\section*{Stage-effort profile of an energy-limited inverter chain}

I fix the two ends of an inverter chain and ask which interior sizes switch the least capacitance when some delay above the minimum is allowed. The answer is a rule for the step in stage effort from one inverter to the next.

\subsection*{Premises and conventions}

The chain has $N\ge 2$ inverters, numbered $i=1,\dots,N$ from input to load. Inverter $i$ has input gate capacitance $C_i$, and $C_{N+1}$ is the load. I hold $C_1$ and $C_{N+1}$ fixed and let $C_2,\dots,C_N$ take any positive values. The stage efforts and the path effort are
\begin{equation}
h_i=\frac{C_{i+1}}{C_i},\qquad H=\prod_{i=1}^{N}h_i=\frac{C_{N+1}}{C_1}.
\label{eq:def}
\end{equation}
The product telescopes, so $H$ is fixed by the two ends.

For the delay I take a resistive switch model. Inverter $i$ has drive resistance $R_i$ and drain capacitance $pC_i$. All its transistor widths scale together, so $R_iC_i$ is the same for every stage. With a common threshold factor $\kappa$, the stage delay is $\kappa R_i(C_{i+1}+pC_i)=\tau(h_i+p)$, where $\tau=\kappa R_iC_i$. In units of $\tau$ the path delay is
\begin{equation}
D=\sum_{i=1}^{N}h_i+Np .
\label{eq:delay}
\end{equation}

For the energy I take linear capacitances to ground, a fixed supply voltage $V$ and full swing at every node. A capacitance $C$ then draws $CV^2$ from the supply per complete cycle. The end capacitances add a constant, so the part of the switched gate capacitance that I can change is
\begin{equation}
S=\sum_{i=2}^{N}C_i .
\label{eq:S}
\end{equation}
Wire capacitance, leakage and short-circuit current are set to zero.

\subsection*{The stationarity condition}

I minimise
\begin{equation}
J=S+KD,\qquad K>0,
\label{eq:J}
\end{equation}
where $K$ is a capacitance, because $D$ is a pure number. An interior size $C_i$ enters $D$ twice: in $h_{i-1}=C_i/C_{i-1}$ as the load of the stage before, and in $h_i=C_{i+1}/C_i$ as the driver. Hence
\begin{equation}
\frac{\partial J}{\partial C_i}
=1+K\left(\frac{1}{C_{i-1}}-\frac{C_{i+1}}{C_i^2}\right)=0 .
\end{equation}
Multiplying by $C_i$ turns the two terms in the bracket into efforts:
\begin{equation}
C_i+K(h_{i-1}-h_i)=0 .
\end{equation}
This gives the profile
\begin{equation}
h_i-h_{i-1}=\frac{C_i}{K},\qquad i=2,\dots,N .
\label{eq:profile}
\end{equation}
Since $C_i=h_{i-1}C_{i-1}$, the same condition can be written as a ratio,
\begin{equation}
\frac{h_i}{h_{i-1}}=1+\frac{C_{i-1}}{K}.
\label{eq:ratio}
\end{equation}
The right side of (\ref{eq:profile}) is positive, so the efforts rise strictly towards the load.

\subsection*{The stationary point is the minimum}

I set $y_i=\ln C_i$ for the interior sizes. Every term of $J$ that varies is then an exponential of a linear function of the $y_i$. Along a direction $v=(v_2,\dots,v_N)$, with $v_1=v_{N+1}=0$ for the fixed ends, the second derivative is
\begin{equation}
\left.\frac{d^2J}{dt^2}\right|_{y+tv}
=\sum_{i=2}^{N}C_iv_i^2+K\sum_{i=1}^{N}h_i(v_{i+1}-v_i)^2 ,
\label{eq:curv}
\end{equation}
with $C_i$ and $h_i$ taken at the point $y+tv$. The first sum is positive for $v\ne0$, so $J$ is strictly convex in $y$ and has at most one stationary point.

A minimum exists. If some interior $C_i$ grows without bound, so does $S$. If some $C_i$ tends to zero, the product $h_ih_{i+1}\cdots h_N=C_{N+1}/C_i$ diverges, so at least one of its factors does, and $D$ with it. The minimum therefore lies at finite $y$ and is the unique solution of (\ref{eq:profile}).

\subsection*{From the weight $K$ to a delay limit}

My specification is a delay limit $D\le D_{\max}$, so I need to connect it to $K$. Let a star mark the minimiser of $J$, and suppose $K$ is such that $D^*=D_{\max}$. Any other sizing that meets the limit has $S+KD\ge S^*+KD_{\max}$, hence
\begin{equation}
S\ge S^*+K(D_{\max}-D)\ge S^* .
\end{equation}
Equality throughout would make that sizing a minimiser of $J$ too, which uniqueness forbids. The profile (\ref{eq:profile}) thus gives the least switched capacitance within the delay limit.

Next I check that a suitable $K$ exists. The arithmetic-geometric mean inequality with the fixed product $H$ gives the shortest delay,
\begin{equation}
D_{\min}=N\left(H^{1/N}+p\right),
\label{eq:dmin}
\end{equation}
reached when all efforts equal $H^{1/N}$. Let $S_{\rm eq}$ be the value of $S$ there.

\begin{itemize}
\item Large $K$: comparing $J^*$ with $J$ at equal efforts gives $D^*\le D_{\min}+S_{\rm eq}/K$, so $D^*\to D_{\min}$ as $K\to\infty$.
\item Small $K$: setting every interior size to $\varepsilon$ gives $J^*\le(N-1)\varepsilon+KD_\varepsilon$, with $D_\varepsilon$ finite. Letting $K\to0$ first and $\varepsilon\to0$ afterwards gives $S^*\to0$. Then $C_N\to0$, and $h_N=C_{N+1}/C_N$ drives $D^*\to\infty$.
\end{itemize}

The matrix $M$ of second derivatives of $J$ in $y$ is positive definite by (\ref{eq:curv}), so the implicit function theorem makes the minimiser a smooth function of $K$. Differentiating $\nabla S+K\nabla D=0$ with respect to $K$ gives $M\,dy/dK=-\nabla D$, and so
\begin{equation}
\frac{dD^*}{dK}=-(\nabla D)^{T}M^{-1}\nabla D<0 .
\end{equation}
The sign is strict because the components of $\nabla D$ are $h_{i-1}-h_i=-C_i/K\neq0$. Each $D_{\max}>D_{\min}$ therefore belongs to one and only one $K$.

The same stationarity condition gives $K$ a meaning. Along the family of optimal chains $dS^*=\nabla S\cdot dy=-K\,\nabla D\cdot dy$, that is,
\begin{equation}
\frac{dS^*}{dD^*}=-K .
\label{eq:rate}
\end{equation}
$K$ is the capacitance saved per additional unit of normalised delay.

\subsection*{Two consequences}

Every interior gate is smaller than in the equal-effort chain. The logarithms of the efforts rise strictly and their mean is $(\ln H)/N$, so the mean of the first $i-1$ of them lies below that value for $2\le i\le N$. Therefore
\begin{equation}
C_i=C_1\prod_{j=1}^{i-1}h_j<C_1H^{(i-1)/N}.
\label{eq:smaller}
\end{equation}

Counting the drain capacitances in the energy leaves the optimum at a given delay unchanged. Each interior inverter then contributes $(1+p)C_i$, so the variable part becomes $(1+p)S$, which has the same minimiser under the same limit. The weight that belongs to this sizing becomes $(1+p)K$.

\subsection*{Reduction for four stages}

For $N=4$ I use the unknowns $d=C_2/K$ and $b=h_2$. Applying (\ref{eq:profile}) for $i=2$, then (\ref{eq:ratio}) for $i=3$ and $i=4$ with $C_3/K=bd$, I get
\begin{equation}
h_1=b-d,\quad h_2=b,\quad h_3=b(1+d),\quad h_4=b(1+d)(1+bd).
\label{eq:four}
\end{equation}
Let $B=D_{\max}-4p$ be the sum of efforts that the limit permits. Adding the four efforts and collecting powers of $b$ gives
\begin{equation}
d(1+d)\,b^2+2(2+d)\,b-(B+d)=0 .
\end{equation}
For $d>0$ the product of the roots is negative, so there is one positive root. In rationalised form it is
\begin{equation}
b(d)=\frac{B+d}{2+d+\sqrt{(2+d)^2+d(1+d)(B+d)}} .
\label{eq:b}
\end{equation}
The product of the efforts supplies the remaining equation,
\begin{equation}
(b-d)\,b^3(1+d)^2(1+bd)=H ,
\label{eq:prod}
\end{equation}
which I solve for $d>0$ with $b>d$. Then $K=C_2/d=h_1C_1/d$.

\subsection*{Illustration: four-stage driver}

The driver has $H=256$ and may be 10\% slower than its fastest sizing. I apply this allowance to the whole delay, parasitic part included, and use an assumed parasitic delay $p=1$ per stage. The numbers below belong to this model.

The fastest sizing has effort $H^{1/4}=4$ in each stage and $D_{\min}=20$. The limit is $D_{\max}=22$, which leaves $B=18$ for the sum of efforts. Equations (\ref{eq:b}) and (\ref{eq:prod}) give $d=0.377$ and $b=2.93$, hence $K=6.78\,C_1$. The two chains compare as follows.

\begin{center}
\begin{tabular}{c|cc|cc}
 & \multicolumn{2}{c|}{fastest} & \multicolumn{2}{c}{least capacitance at $D_{\max}$}\\
$i$ & $C_i/C_1$ & $h_i$ & $C_i/C_1$ & $h_i$\\
\hline
1 & 1 & 4 & 1 & 2.55\\
2 & 4 & 4 & 2.55 & 2.93\\
3 & 16 & 4 & 7.48 & 4.03\\
4 & 64 & 4 & 30.2 & 8.48
\end{tabular}
\end{center}

The last step in effort checks the profile: $h_4-h_3=4.45$, and $C_4/K=4.45$.

The interior gate capacitance falls from $84\,C_1$ to $40.2\,C_1$, a reduction of 52.1\%. With the fixed first gate and the load included, the total goes from $341\,C_1$ to $297\,C_1$, so the energy drawn per cycle to charge gates and load falls by 12.8\%. At this point, by (\ref{eq:rate}), further delay saves capacitance at the rate of $6.78\,C_1$ per unit $\tau$.

The delay allowance above $D_{\min}$ is varied in the plot, with $H=256$ and $p=1$ held fixed, and the curve gives the least interior gate capacitance $S/C_1$ that meets each limit. It drops steeply from the value of the fastest sizing and then flattens, so the first few percent of extra delay save the most capacitance.

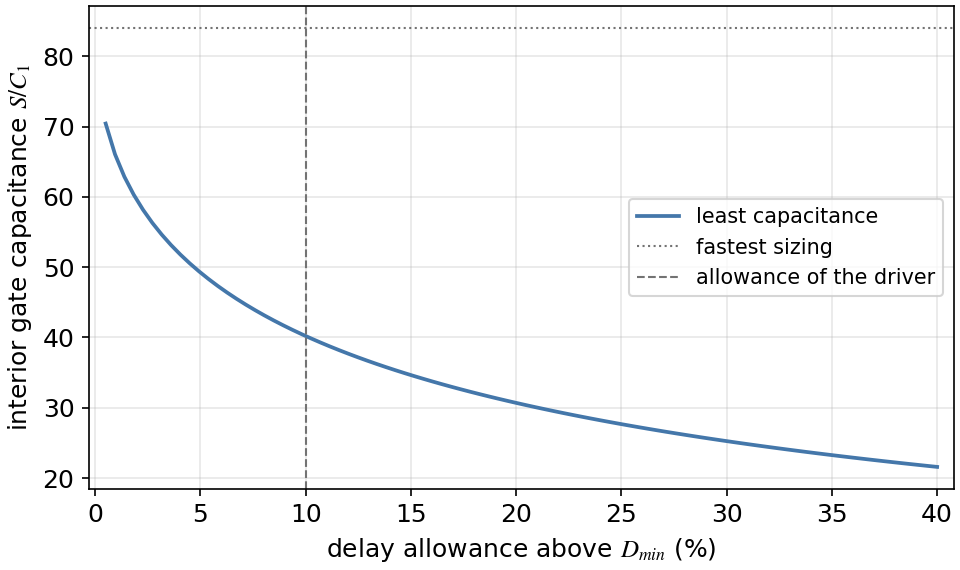

